# Pocket pumping: the dipole law when capture takes time

In pocket pumping, the charge packets of a CCD are clocked back and forth across a trap, which takes electrons from one packet and releases some of them into the next. The result is a dipole: a pixel with a deficit beside a pixel with a surplus. For one trap of emission time $\tau$ in a three-phase device, with the same dwell time $t$ at every clock step, the dipole amplitude after $N$ cycles is

$$I_0=NP_c\left(e^{-t/\tau}-e^{-2t/\tau}\right),\tag{1}$$

with the maximum $NP_c/4$ at $t=\tau\ln 2$. The capture probability $P_c$ is the probability that the trap is full when the packet leaves it.

Treating $P_c$ as a constant assumes that **the trap reaches its steady state under the packet within one dwell**. When this assumption is dropped, the first correction lowers the maximum and moves it to a longer dwell, so that an emission time read from the peak position comes out too long.

## Model and clock sequence

Number the electrodes consecutively along the column, so that electrodes $j$ and $j+3$ belong to the same phase. The following premises hold throughout.

1. The electrodes have equal widths, and one phase holds the packets at a time. Each dwell lasts $t$, and the moves between dwells take no time.
2. A single trap lies under electrode 2. It holds at most one electron and emits it at the constant rate $1/\tau$, whether or not a packet covers it.
3. An empty trap captures at the rate $1/\tau_c$ while a packet sits under electrode 2, and at zero rate otherwise. The packets are taken to be so large that pumping leaves the capture time $\tau_c$ unchanged.
4. An emitted electron joins the nearest packet at once.
5. The trap starts empty, the packets start equal, and there is no other source or sink of charge.

Packet A starts under electrode 1, and packet B starts one pixel behind it, under electrode −2. One cycle moves all packets forward by one pixel and back again in six dwells.

| Dwell | Position of A | Position of B | Trap | Emitted electron joins |
|---|---|---|---|---|
| 1 | 1 | −2 | uncovered | A |
| 2 | 2 | −1 | covered by A | A |
| 3 | 3 | 0 | uncovered | A |
| 4 | 4 | 1 | uncovered | B |
| 5 | 3 | 0 | uncovered | A |
| 6 | 2 | −1 | covered by A | A |

Every captured electron comes from A, and an emission during dwell 4 delivers it to B. We define the amplitude $I$ as the mean number of electrons gained by B. Packet A loses the same number, plus the electron that may remain in the trap at the end.

## Where the assumption enters

Write $x=e^{-t/\tau}$ for the probability that a full, uncovered trap stays full through one dwell. Let $f_n$ be the probability that the trap is full at the end of dwell 2 in cycle $n$, and measure the time $s$ from that moment. Dwell 4 runs from $s=t$ to $s=2t$, so a trapped electron reaches B with probability

$$\int_t^{2t}\frac{e^{-s/\tau}}{\tau}\,ds=x-x^2 .$$

Adding the cycles gives

$$I=x(1-x)\sum_{n=1}^{N}f_n .\tag{2}$$

The speed of capture has not been used so far; it enters through $f_n$. While A covers the trap, the occupation probability $f$ obeys

$$\frac{df}{ds}=\frac{1-f}{\tau_c}-\frac{f}{\tau}.\tag{3}$$

This linear equation relaxes to its steady state at the rate $1/\tau_c+1/\tau$. A covered dwell therefore turns an initial occupation $f_{\rm in}$ into

$$f_{\rm out}=P_c+r\,(f_{\rm in}-P_c),\qquad P_c=\frac{\tau}{\tau+\tau_c},\qquad r=e^{-t/\tau_c-t/\tau}.\tag{4}$$

From here on $P_c$ denotes this steady-state occupation, and $r$ is the fraction of the initial departure from it that survives the dwell.

**The assumption is the replacement of $r$ by zero in Eq. (4).** It makes $f_n=P_c$ in every cycle, whatever the dwell time and the history of the trap, and Eq. (2) becomes Eq. (1). Since $x(1-x)=\tfrac14-(x-\tfrac12)^2$, the maximum is $NP_c/4$ at $x=\tfrac12$, that is, at $t=\tau\ln2$.

The dropped quantity is tied to $P_c$ by

$$r=x^m,\qquad m=1+\frac{\tau}{\tau_c}=\frac{1}{1-P_c}.\tag{5}$$

At a fixed $t/\tau$, faster capture reduces $1-P_c$ as $1/m$ and reduces $r$ exponentially in $m$. For large $m$ it is therefore consistent to keep a value of $P_c$ below 1 while dropping $r$, as Eq. (1) does.

## Dropping the assumption

Keep $r$ and follow the occupation from the end of dwell 2 to the same point of the next cycle.

- Dwells 3, 4 and 5 leave the trap uncovered and reduce $f_n$ to $x^3f_n$.
- Dwell 6 covers it and gives $g=P_c(1-r)+rx^3f_n$, by Eq. (4).
- Dwell 1 of the next cycle reduces $g$ to $xg$.
- Dwell 2 covers it again and gives $f_{n+1}=P_c(1-r)+rxg$.

Substituting $g$ yields the recursion

$$f_{n+1}=P_c(1-r)(1+rx)+\lambda f_n,\qquad \lambda=r^2x^4 .\tag{6}$$

Its fixed point is

$$f_*=P_c\,C,\qquad C=\frac{(1-r)(1+rx)}{1-r^2x^4}.\tag{7}$$

The trap starts empty, so $f_1=P_c(1-r)$, which is less than $f_*$. Each cycle multiplies the distance from the fixed point by $\lambda$, so $f_n=f_*-(f_*-f_1)\lambda^{n-1}$. The geometric sum in Eq. (2) then gives

$$I=NP_c\,x(1-x)\,C-D,\qquad D=x(1-x)(f_*-f_1)\frac{1-\lambda^N}{1-\lambda}.\tag{8}$$

The term $D$ describes the start-up. Because $\lambda<x$, the ratio $(1-x)/(1-\lambda)$ is below 1, and the remaining factors of $D$ also lie between 0 and 1. Thus $D$ is less than one electron for any $t$ and $N$. We omit it and call $I=I_0C$ the full result.

Subtracting $C$ from 1 and factoring gives

$$1-C=r(1-x)\,\frac{1+rx(1+x+x^2)}{1-r^2x^4}.\tag{9}$$

Every factor on the right is positive, so Eq. (1) overestimates the amplitude at every dwell time.

## The first correction

The right side of Eq. (9) already carries a factor $r$, so to obtain $1-C$ to first order in $r$ we replace the fraction by 1. This gives

$$I\simeq NP_c\,x(1-x)\left[1-x^m(1-x)\right].\tag{10}$$

The correction in the bracket is the sum of two parts, $-r$ and $+rx$. The first is the incomplete filling of a trap that is empty when dwell 2 begins. The second restores part of that loss: the trap may still hold an electron from dwell 6, having kept it through dwell 1 with probability $x$.

To locate the new maximum, write Eq. (10) as

$$\frac{I}{NP_c}=x(1-x)-w(x),\qquad w(x)=x^{m+1}(1-x)^2,$$

and define the small parameter $\varepsilon=2^{-(m+1)}$. At the old maximum,

$$w(\tfrac12)=\frac{\varepsilon}{4},\qquad w'(\tfrac12)=\frac{(m-1)\,\varepsilon}{2},\qquad w''(\tfrac12)=(m^2-3m-2)\,\varepsilon .$$

Put $x=\tfrac12+\delta x$ into the condition $1-2x-w'(x)=0$. Linearising gives $[2+w''(\tfrac12)]\,\delta x=-w'(\tfrac12)$, so to first order in $\varepsilon$ the shift is $\delta x=-(m-1)\varepsilon/4$. From $t=-\tau\ln x$, the dwell time shifts by $\delta t=-2\tau\,\delta x$. The displacement changes the height at second order, which leaves $-w(\tfrac12)$ as the first-order change. Hence

$$t_{\max}\simeq\tau\left[\ln2+\frac{(m-1)\,\varepsilon}{2}\right],\qquad I_{\max}\simeq\frac{NP_c}{4}\,(1-\varepsilon).\tag{11}$$

Reading the peak with Eq. (1) gives the apparent values $\tau_{\rm app}=t_{\max}/\ln2$ and $P_{\rm app}=4I_{\max}/N$. Their relative errors are

$$\frac{\tau_{\rm app}}{\tau}-1\simeq\frac{(m-1)\,\varepsilon}{2\ln2},\qquad \frac{P_{\rm app}}{P_c}-1\simeq-\varepsilon .\tag{12}$$

Neither error contains $N$, so pumping for more cycles does not reduce them.

## Size for an oxygen-vacancy trap

Take an oxygen-vacancy trap in a cooled silicon CCD, with $\tau$ = 2 µs, pumped for $N$ = 10000 cycles. We describe it by premises 1 to 5 with an **assumed** capture time $\tau_c$ = 0.5 µs. The numbers below rest on this assumption and belong to the model.

Equations (4) and (5) give $P_c$ = 0.80 and $m$ = 5.0. At $t=\tau\ln2$ the surviving fraction is $r$ = 0.03125, and the start-up term $D$ is at most 0.00304 electrons. The last column of the table comes from maximising the full result numerically.

| Quantity | Eq. (1) | First order, Eq. (11) | Full result |
|---|---|---|---|
| $t_{\max}$ (µs) | 1.386 | 1.449 | 1.449 |
| $I_{\max}$ (electrons) | 2000.0 | 1968.8 | 1970.0 |
| $\tau_{\rm app}$ (µs) | 2.000 | 2.090 | 2.091 |
| $P_{\rm app}$ | 0.8000 | 0.7875 | 0.7880 |

The first correction lowers the peak by 1.56 %, or 31 electrons, and delays it by 62.5 ns. The apparent emission time is too long by 4.51 %, which is 2.9 times the relative error in the height. At $t=\tau\ln2$, the higher orders in Eq. (9) add 2.7 % to the first-order loss.

The loss can be compared with the counting noise of the pumping itself. For $r=0$ the cycles are independent, and at the peak each delivers one electron to B with probability $p=P_c/4$. The count is then binomial, with standard deviation $\sqrt{Np(1-p)}$ = 40 electrons, which exceeds the first-order loss $Np\varepsilon$. The two become equal at $N=(1-p)/(p\varepsilon^2)$, or 16384 cycles, and beyond that the loss is the larger.

### Dependence on the dwell time

The table gives the amplitudes, in electrons, for the same trap at four dwell times.

| $t$ (µs) | $r$ | Eq. (1) | Eq. (10) | Full result |
|---|---|---|---|---|
| 0.5 | 0.287 | 1378.2 | 1290.8 | 1240.2 |
| 1 | 0.0821 | 1909.2 | 1847.5 | 1841.4 |
| 2 | 0.00674 | 1860.4 | 1852.4 | 1852.4 |
| 4 | 4.54 × 10⁻⁵ | 936.2 | 936.1 | 936.1 |

The relative loss falls from 10.0 % in the first row to 0.0039 % in the last. It changes the shape of the curve, so a rescaled constant $P_c$ in Eq. (1) cannot absorb it.

The dipole amplitude $I$ is plotted against the dwell time for $\tau$ = 2 µs, $N$ = 10000 and the assumed $\tau_c$ = 0.5 µs. The full result lies well below Eq. (1) on the rising side and joins it at long dwells, so its peak is lower and moves from $\tau\ln2$ = 1.386 µs to 1.449 µs. Equation (10) follows the full result closely around the peak and beyond, but recovers only part of the loss at short dwells.

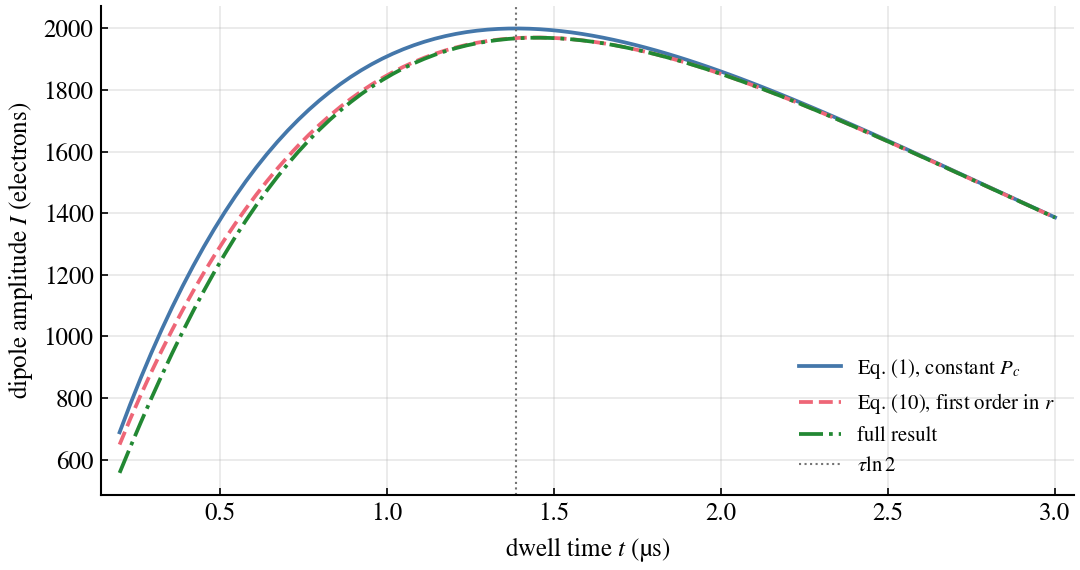

In the first row, Eq. (10) accounts for 63 % of the full loss. As $t\to0$, $r$ tends to 1 and the expansion in $r$ no longer applies. Inserting $1-r\simeq mt/\tau$ and $1-\lambda\simeq(2m+4)t/\tau$ in Eq. (7) gives

$$C\to\frac{m}{m+2},\qquad f_*\to\frac{\tau}{\tau+3\tau_c}.$$

This is the steady state of Eq. (3) with the capture rate divided by three, in agreement with a trap that is covered for two dwells out of six. For the model trap, the limit of $C$ is 0.714.

### Dependence on the capture time

Keeping $\tau$ fixed and assuming three further capture times gives the following errors at the peak.

| $\tau_c$ (µs) | $m$ | Height loss, first order (%) | Height loss, full (%) | Excess of $\tau_{\rm app}$, first order (%) | Excess of $\tau_{\rm app}$, full (%) |
|---|---|---|---|---|---|
| 2 | 2.0 | 12.5 | 13.6 | 9.02 | 20.0 |
| 1 | 3.0 | 6.25 | 6.26 | 9.02 | 12.0 |
| 0.5 | 5.0 | 1.56 | 1.50 | 4.51 | 4.53 |
| 0.25 | 9.0 | 0.0977 | 0.0963 | 0.564 | 0.553 |

In the last two rows, the first-order errors agree with the full ones to within one part in twenty. In the first row, where $\tau_c=\tau$, Eq. (12) gives less than half of the full excess of $\tau_{\rm app}$.

## Correcting a peak reading

Within the model, the peak height supplies the parameter needed to correct the peak position. Replacing $P_c$ by $P_{\rm app}$ inside the correction term changes Eq. (11) at second order in $\varepsilon$, so to first order

$$m_{\rm app}=\frac{1}{1-P_{\rm app}},\qquad \tau\simeq\frac{t_{\max}}{\ln2+(m_{\rm app}-1)\,2^{-(m_{\rm app}+2)}}.\tag{13}$$

Applied to the full-result peak of the model trap with $\tau_c$ = 0.5 µs, this gives $m_{\rm app}$ = 4.72 and an emission time of 1.989 µs. The magnitude of the error in $\tau$ falls from 4.53 % to 0.54 %.

Equations (2) to (9) hold under premises 1 to 5 for any dwell time. Equation (10) requires in addition $r\ll1$ at the dwell considered. It also omits $D$, which to first order in $r$ is $P_c\,r\,x^2(1-x)$, or $x/[N(1-x)]$ times the correction kept, so it requires $N(1-x)\gg x$ as well. Equations (11) to (13) require both conditions at the peak, where they read $2^{-m}\ll1$ and $N\gg1$.